# Pulling on a copper serpentine: which changes raise the strain?

**Lecturer:** Two silicon islands are joined by a free-standing copper line that winds to and fro. Straight arms of length $2a$ run across the stretch direction, and semicircles of centre-line radius $R$ join them. The line has in-plane width $w$. The islands move apart by a fraction $e$ of their gap.

The reference case has $a$ = 100 µm, $R$ = 50 µm, $w$ = 5 µm and $e$ = 5 %. Now change one thing at a time:

1. the arms are doubled in length;
2. the width is halved;
3. the radius is halved, doubled, or raised to 60 µm;
4. the stretched assembly is locked in a silicon frame and heated by 100 K.

For each change, does the peak strain in the copper rise or fall, and by how much?

**Student:** Before I predict anything, I want to know what is being held fixed. Force or stretch?

**Lecturer:** Stretch, and that choice will matter. Here are the conventions. The $x$ axis points from island to island, and $y$ is the transverse direction in the plane. The arms run from $y=-a$ to $y=a$, and the crests lie at $y=\pm(a+R)$. Neighbouring arms are $2R$ apart, so one period is $4R$ long. The islands are rigid and clamp the line at two upper crests, with $n$ whole periods between them. The gap is $G=4nR$, and $e=\Delta G/G$. With $n$ = 6 the reference gap is 1.2 mm.

The model has these premises. The line is stress-free at $e=0$, linearly elastic, and has one Young modulus $E$ along its path. It is slender, $w\ll R$, so the bending law of a straight beam applies. Its centre line keeps its length, shear deformation is left out, the motion stays in the plane, and rotations are small.

## What the stretch demands

**Student:** A clamp can exert a sideways force and a couple as well as a pull. You can't just write force times height for the bending moment.

**Lecturer:** Then keep all three. With $x$ measured from the middle of the gap,

$$M=Py+Vx+M_0 .$$

The bending energy is $U=\int M^2\,ds/(2EI)$, where $I=tw^3/12$ for thickness $t$. The clamps neither rotate nor shift sideways relative to each other. By Castigliano's theorem, which holds for a linearly elastic structure, this means $\partial U/\partial M_0=0$ and $\partial U/\partial V=0$, hence

$$\int M\,ds=0,\qquad \int Mx\,ds=0 .$$

The path is mirror-symmetric about $x=0$, so $\int x\,ds=\int xy\,ds=0$. Over whole periods the upper and lower halves cancel, so $\int y\,ds=0$. The two conditions reduce to $M_0=0$ and $V=0$.

**Student:** So it is force times height after all, $M=Py$.

**Lecturer:** Yes, thanks to where the clamps sit. Now take half a period, from the middle of one arm to the middle of the next. It contains two half-arms and one semicircle:

$$J=\int y^2ds=2\int_0^a y^2dy+\int_0^\pi (a+R\sin\theta)^2R\,d\theta$$

$$J=\frac{2a^3}{3}+\pi a^2R+4aR^2+\frac{\pi R^3}{2}.$$

There are $2n$ half-periods, so $U=2nP^2J/(2EI)$. The extension is $\Delta G=\partial U/\partial P=2nPJ/(EI)$. Dividing by $4nR$ gives

$$e=\frac{PJ}{2REI},\qquad P=\frac{2REI\,e}{J}.$$

The moment is largest in magnitude at the crests, where it equals $P(a+R)$. The edge of the line lies $w/2$ from the centre line, so the peak bending strain is

$$\varepsilon_{\max}=\frac{P(a+R)}{EI}\,\frac w2=e\,\frac{wR(a+R)}{J}.$$

We'll write $k=\varepsilon_{\max}/e$. A straight line across the gap would take the strain $e$ itself, so $1/k$ is the factor by which the serpentine reduces the strain.

**Student:** I'd trust this more without an energy theorem for the extension.

**Lecturer:** Then add up rotations. Start at a crest and go down the arc through an angle $\psi$, where $y=a+R\cos\psi$. The rotation relative to the crest is the integral of $M/(EI)$:

$$\varphi=\frac{P}{EI}\left(aR\psi+R^2\sin\psi\right).$$

On the arm below, at height $y$,

$$\varphi=\frac{P}{EI}\left(\frac{\pi aR}{2}+R^2+\frac{a^2-y^2}{2}\right).$$

A piece of line with height $|dy|$ that turns by $\varphi$ shifts its ends relative to each other by $\varphi|dy|$ along $x$. The rotation keeps its sign from the crest to the middle of the arm, so the shifts add. Their sum is $PJ/(2EI)$ for a quarter period. Two quarters give $PJ/(EI)$, as before.

**Student:** And is a stretch of 5 % compatible with small rotations?

**Lecturer:** The rotation is largest at the middle of the arm, $y=0$. Inserting $P$ gives

$$\varphi_{\max}=\frac{2Re}{J}\left(\frac{a^2}{2}+\frac{\pi aR}{2}+R^2\right),$$

which is 0.0224 rad in the reference case. That is small against 1.

**Student:** You also left out the direct pull. The copper at the crest carries $P$ as a tension.

**Lecturer:** That tension adds a strain $P/(Ewt)$. With $P$ from above, its ratio to the peak bending strain is

$$\frac{P/(Ewt)}{\varepsilon_{\max}}=\frac{w}{6(a+R)},$$

or 0.556 % here. We continue with the bending strain.

For the reference case, $k$ = 0.0109, so the peak strain is 0.0546 %. The reduction factor is 91.6.

## Change 1: arms twice as long

**Student:** Longer arms are longer levers. A longer lever means a larger moment at the crest, so I predict more strain.

**Lecturer:** That would follow at fixed force. At fixed stretch, ask what curvature the crest needs. The change of curvature is proportional to $y$, so it equals $\kappa_{\max}\,y/(a+R)$. The extension of a half-period is then

$$2Re=\kappa_{\max}\Lambda,\qquad \Lambda=\frac{1}{a+R}\int y^2ds=\frac{J}{a+R}.$$

The left side doesn't contain $a$. What happens to $\Lambda$ when $a$ grows?

**Student:** On the arc, $y$ grows. The fraction $y/(a+R)$ is $1-R(1-\sin\theta)/(a+R)$, and that doesn't decrease either. The arms contribute $2a^3/[3(a+R)]$, which grows too. So $\Lambda$ grows, and the crest needs less curvature. The strain falls.

**Lecturer:** That settles the sign for every $a$ and $R$ within the premises. Now the size.

**Student:** For long arms, $J\to 2a^3/3$ and $a+R\to a$, so $k\to 3wR/(2a^2)$. Doubling $a$ should divide the strain by four.

**Lecturer:** That is the limit $a\gg R$. Our arms have $a/R$ = 2.0, so use the full expression. With $a$ = 200 µm, $k$ = 0.00452 and the peak strain is 0.0226 %. The new strain is 0.414 times the old one. It falls, but by less than the factor of four, because the arcs still contribute to $J$.

## Change 2: half the width

**Student:** A narrower line is weaker. It should suffer more.

**Lecturer:** Reason from the geometry again. The equation $2Re=\kappa_{\max}\Lambda$ contains neither $w$ nor $E$. The islands prescribe the curvature, and the width decides how far the edge lies from the centre line.

**Student:** So half the width gives half the strain?

**Lecturer:** Yes, since $k\propto w$. At $w$ = 2.5 µm the peak strain is 0.0273 %. The pull needed for the same stretch varies as $I\propto w^3$, so it drops to one eighth.

**Student:** When would my prediction have been right?

**Lecturer:** When the force is held fixed. Then

$$\varepsilon_{\max}=\frac{6P(a+R)}{Etw^2},$$

and half the width gives four times the strain. The same distinction answers a question about stiffness. Double $E$ at fixed stretch, and $P$ doubles while the strain stays the same. Double $E$ at fixed force, and the strain halves.

## Change 3: another radius

**Student:** Gentle bends are kinder than tight ones. A larger radius should lower the strain, and a smaller one should raise it.

**Lecturer:** Test that on the two extremes, with $a$, $w$ and $e$ fixed. First let $R\ll a$.

**Student:** Then $\Lambda\to 2a^2/3$, which doesn't depend on $R$. But each half-period must supply the extension $2Re$. So a larger radius means more curvature and more strain. That's the opposite of what I said.

**Lecturer:** The gap holds fewer half-periods when $R$ is larger, and each has to deliver more. Now take $R\gg a$.

**Student:** The arms drop out and $\Lambda\to\pi R^2/2$. The demand grows as $R$, but $\Lambda$ grows as $R^2$. So $k\to 2w/(\pi R)$, and a larger radius does lower the strain.

**Lecturer:** The strain rises at one end and falls at the other, so there is a maximum between them. With $r=R/a$,

$$k=\frac wa\,g(r),\qquad g(r)=\frac{r(1+r)}{\frac23+\pi r+4r^2+\frac{\pi}{2}r^3}.$$

The derivative $g'(r)$ has the sign of

$$q(r)=\frac23+\frac43r-(4-\pi)r^2-\pi r^3-\frac{\pi}{2}r^4 .$$

**Student:** Couldn't a quartic give several maxima?

**Lecturer:** Its coefficients change sign once, so by Descartes' rule it has one positive root. That root is $r$ = 0.655, or $R$ = 65.5 µm for our arms. Below this radius the strain rises with $R$, and above it the strain falls.

**Student:** Our reference radius is 50 µm, below the maximum. So halving it lowers the strain, and going to 60 µm raises it. But doubling it jumps over the maximum, and the sign isn't obvious.

**Lecturer:** Correct, and that is where the calculation has to decide. All three radii fit whole periods into the same gap:

| $R$ (µm) | periods $n$ | peak strain (%) | change from reference (%) |
|---|---|---|---|
| 25 | 12 | 0.0452 | −17.1 |
| 50 | 6 | 0.0546 | 0 |
| 60 | 5 | 0.0554 | 1.49 |
| 100 | 3 | 0.0533 | −2.37 |

**Student:** Halving and doubling both lower the strain!

**Lecturer:** They end on opposite sides of the maximum, and both end below the reference value. Of the two, halving has the larger effect here.

Changing only the radius moves the peak strain along a single curve, plotted here against $R$ for $a$ = 100 µm, $w$ = 5 µm and $e$ = 5 %. The curve rises to its maximum at $R$ = 65.5 µm and then falls more gently. The marked points for half and double the reference radius lie on opposite sides of the maximum, both lower than the reference point.

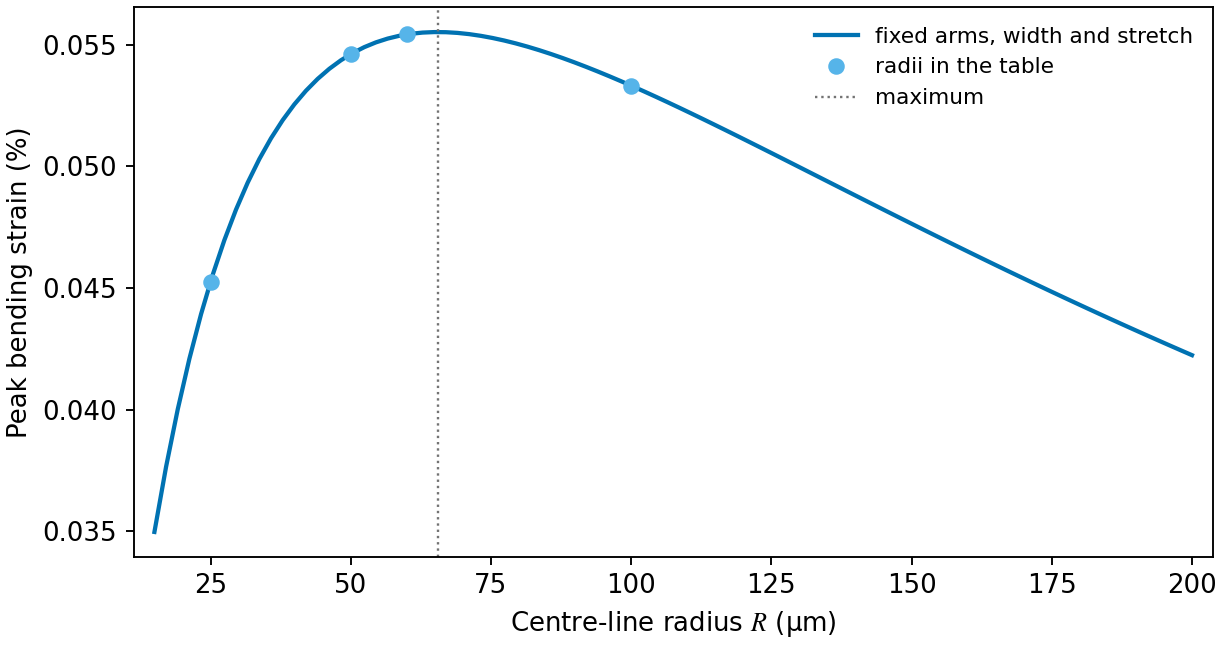

**Student:** Suppose I enlarge everything instead: $a$, $R$ and $w$ all doubled, at the same $e$?

**Lecturer:** Then the numerator $wR(a+R)$ and the denominator $J$ both grow by a factor of eight. The strain does not change.

## Change 4: heating in a silicon frame

**Lecturer:** Lock the stretched islands to a silicon frame at 293 K, then heat the whole assembly uniformly by 100 K. The frame sets the gap. The clamps hold the position and direction of the centre line, but they don't restrain the copper's expansion across its width. By "strain" we mean the elastic strain, with free thermal expansion subtracted.

**Student:** The frame expands, so the gap widens. More stretch, more strain.

**Lecturer:** Compare the gap with the copper's new stress-free shape.

**Student:** The copper expands too. If it expands more than silicon does, its stress-free span grows by a larger factor than the gap, and less stretch remains. Then the strain falls.

**Lecturer:** The compiled linear expansions at 293 K (Kaye and Laby Online, NPL) are 16.5 ppm/K for copper and 2.6 ppm/K for silicon. We hold both constant over the temperature step. The locked gap becomes $G(1+e)(1+\alpha_{\rm Si}\Delta T)$. The stress-free serpentine would span $G(1+\alpha_{\rm Cu}\Delta T)$. The stretch relative to that shape is therefore

$$e'=(1+e)\frac{1+\alpha_{\rm Si}\Delta T}{1+\alpha_{\rm Cu}\Delta T}-1 .$$

**Student:** Doesn't $k$ change as well? The copper's $R$, $a$ and $w$ have all grown.

**Lecturer:** They have grown by one common factor, and you have just seen that $k$ is unchanged by that. So $\varepsilon_{\max}=ke'$. Since $\alpha_{\rm Cu}>\alpha_{\rm Si}$, the fraction is below 1 on heating, and the strain falls. The stretch goes from 5 % to 4.85 %, and the peak strain from 0.0546 % to 0.0530 %. The relative change is −2.91 %.

**Student:** And cooling reverses the sign, because the fraction then exceeds 1.

## The answers together

**Lecturer:** Now summarise, with the reason for each sign.

**Student:** At fixed stretch:

- **Arms doubled:** the strain falls to 0.414 times its value, because more line at greater height shares the extension.
- **Width halved:** the strain halves, because the edge lies half as far from the centre line.
- **Radius changed:** the strain falls on halving and on doubling, but rises at 60 µm, because a maximum lies at 65.5 µm.
- **Heated in the frame:** the strain changes by −2.91 %, because copper expands more than silicon.

All four follow from

$$\varepsilon_{\max}=e\,\frac{wR(a+R)}{\frac{2a^3}{3}+\pi a^2R+4aR^2+\frac{\pi R^3}{2}},$$

with $e$ replaced by $e'$ in the heated frame.